Dear colleague,

Your Ni film sits at normal incidence and you read its orbital moment from electron-yield XMCD. Let me put the saturation problem as a question of response. Take a film of thickness $t=$ 20 nm with the beam along the normal. Which way, and how far, does the error of the orbital moment move if one thing is changed:

1. the film is made 40 nm thick;
2. it is thinned to 1 nm;
3. it is tilted so that the beam arrives at 60° from the normal;
4. both atomic moments are halved?

**The yield**

Let $\mu$ be the absorption coefficient along the ray, $\theta$ the angle from the normal and $L_e$ the electron escape depth. I neglect reflection and refraction, let the substrate emit nothing, and give each absorbed photon the same electron output at both edges. The layer at depth $z$ absorbs the fraction $(\mu/\cos\theta)\,e^{-\mu z/\cos\theta}\,dz$ of the incident photons, and its electrons escape with weight $e^{-z/L_e}$. Integrating from 0 to $t$ gives, up to a constant factor,

$$Y=\frac{\mu L_e}{\cos\theta+\mu L_e}\left[1-e^{-t(1/L_e+\mu/\cos\theta)}\right].$$

For $t\to\infty$, with $x=\mu L_e/\cos\theta$, this is $Y=x/(1+x)$. A peak is thus reduced by $1/(1+x)$ relative to the linear response $x$. The dichroism is reduced by two such factors:

$$Y_+-Y_-=\frac{x_+-x_-}{(1+x_+)(1+x_-)}.$$

**The moments**

I label as "+" the helicity absorbed more strongly at L$_3$, and write $\Delta=\mu_+-\mu_-$ and $\bar\mu=(\mu_++\mu_-)/2$ at each edge. Both white lines are flat-topped and equally wide, with no other absorption, so the common width cancels and heights replace integrals. With $p=\Delta_3$, $q=\Delta_3+\Delta_2$, $r=2(\bar\mu_3+\bar\mu_2)$ and $n_h$ holes in the 3d shell, the sum rules read, in units of $\mu_B$,

$$m_{orb}=\frac{4}{3}\,n_h\frac{q}{r},\qquad m_{spin}=n_h\frac{6p-4q}{r}.$$

Here the magnetic dipole term is set to zero and the absorption for polarisation along the magnetisation is replaced by $\bar\mu$. The overall sign makes the spin moment positive.

For the spin moment I take the compiled value 0.57 $\mu_B$ per atom (M. Ekholm 2018) and assign all of it to the 3d shell. The other parameters are assumed: $m_{orb}=$ 0.06 $\mu_B$, $n_h=$ 1.5, $\bar\mu_3=$ 0.04 nm$^{-1}$, $\bar\mu_2=$ 0.02 nm$^{-1}$ and $L_e=$ 2.5 nm. Solving the sum rules for the dichroism gives $\Delta_3=$ 0.0100 nm$^{-1}$ and $\Delta_2=$ −0.00640 nm$^{-1}$. All errors below belong to this model film.

**First by reasoning**

To first order in $\mu$, the loss is the attenuation of the beam on its way to the mean depth from which electrons escape. That depth, weighted by $e^{-z/L_e}$, and the path to it are

$$\bar z=L_e-\frac{t}{e^{t/L_e}-1},\qquad D=\frac{\bar z}{\cos\theta}.$$

Expanding the yield gives $Y\propto\mu(1-\mu D)$. Hence, at each edge,

$$Y_+-Y_-\propto\Delta\,(1-2\bar\mu D),$$

$$Y_++Y_-\propto 2\bar\mu-D\left(2\bar\mu^2+\tfrac12\Delta^2\right).$$

The L$_3$ dichroism loses the larger fraction because $\bar\mu_3>\bar\mu_2$. The orbital moment rests on $q$, in which the two edges have opposite signs: the larger term shrinks more, and the small remainder suffers. In the spin combination $6p-4q=2\Delta_3-4\Delta_2$ the two edges add, so no such cancellation occurs.

Inserting the expansions into the sum rules gives the fractional losses $K_{orb}D$ and $K_{spin}D$, with

$$K_{orb}=\frac{2(\bar\mu_3\Delta_3+\bar\mu_2\Delta_2)}{q}-\frac{S}{r},$$

$$K_{spin}=\frac{2(\bar\mu_3\Delta_3-2\bar\mu_2\Delta_2)}{\Delta_3-2\Delta_2}-\frac{S}{r},$$

$$S=2(\bar\mu_3^2+\bar\mu_2^2)+\tfrac12(\Delta_3^2+\Delta_2^2).$$

The term $S/r$ comes from the saturation of the normalising sum, which partly offsets the loss of dichroism. For the model film $K_{orb}=$ 0.117 nm$^{-1}$ and $K_{spin}=$ 0.0236 nm$^{-1}$.

The four answers now follow from $D$ and $S$:

1. **Thicker film.** The mean depth is already close to its limit $L_e$. The added material sends out almost no electrons, so the error should stay put.
2. **Thinner film.** The mean depth falls, tending to $t/2$ for $t\ll L_e$. The error should shrink, and the orbital moment you read should rise towards its true value.
3. **Tilted film.** I keep the magnetisation along the beam and take the moments as isotropic, so $\mu_\pm$ stay the same. The escape depth along the normal is unchanged, but the beam's path to it doubles. The first-order error doubles.
4. **Halved moments.** I keep $\bar\mu$ and $n_h$ fixed. Both $\Delta$ halve, which cancels in the first term of $K_{orb}$. What remains is a slight decrease of $S$, hence a slight increase of the fractional error. The dichroism is weaker, but the beam is attenuated almost as before.

**Then by calculation**

I now put the full yield, with all orders in $\mu$, into the sum rules at each edge and helicity. Losses are fractions of the true moment in the same row.

| Film | $D$ (nm) | Orbital loss, first order (%) | Orbital loss, full (%) | Spin loss, full (%) | Orbital moment read ($\mu_B$) |
|---|---|---|---|---|---|
| starting point | 2.49 | 29.2 | 25.9 | 5.5 | 0.0445 |
| 1. thicker | 2.50 | 29.3 | 25.9 | 5.5 | 0.0445 |
| 2. thinner | 0.467 | 5.5 | 5.4 | 1.1 | 0.0568 |
| 3. tilted | 4.99 | 58.4 | 46.3 | 10.3 | 0.0322 |
| 4. halved moments | 2.49 | 29.3 | 26.0 | 5.6 | 0.0222 |

The signs come out as reasoned. At the starting point the orbital moment loses more than four times the fraction that the spin moment loses. Thinning the film brings the orbital error below a quarter of its starting value. Tilting raises it, but by less than the factor of two found in first order: the full yield contains higher powers of $\mu D$, which here reduce the loss.

All three losses level off once the film is much thicker than the escape depth, as the full calculation shows when plotted against $t$ on a logarithmic scale, with $L_e=$ 2.5 nm and the true moments and absorption coefficients of the starting point held fixed. At every thickness shown, the orbital moment loses a larger fraction than the spin moment at normal incidence, and tilting the film to 60° raises the orbital loss further.

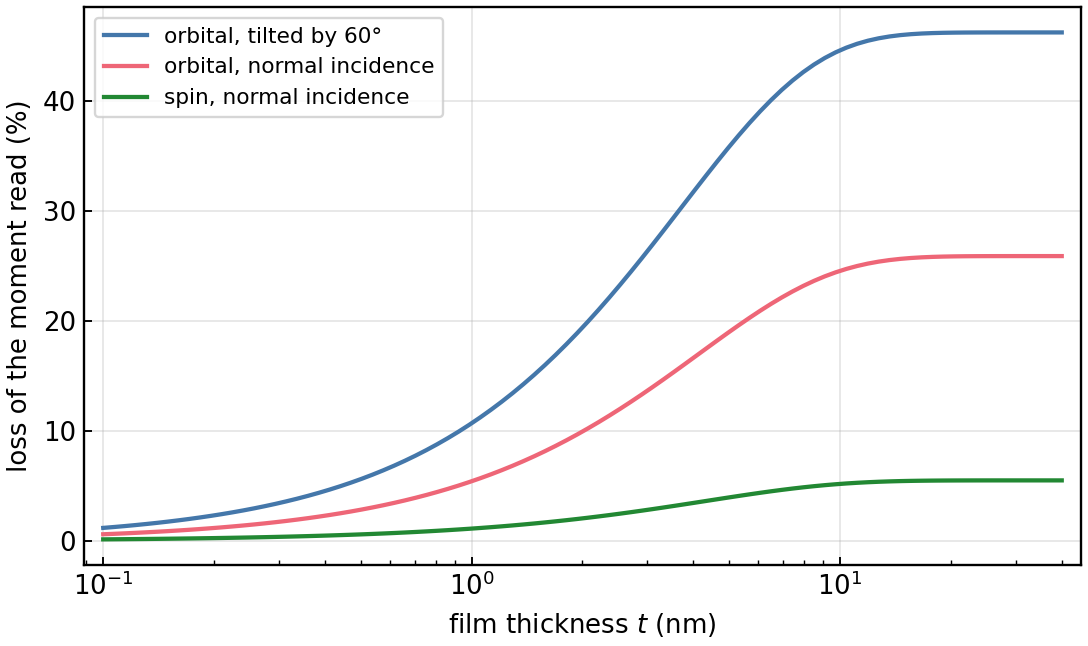

In the last row the moment you read is about half that of the starting point because the true moment has halved; the fractional error has hardly moved. A weaker dichroic signal is therefore no protection against saturation. In this model the protection comes from a short path $D$: a thin film, with the beam along its normal.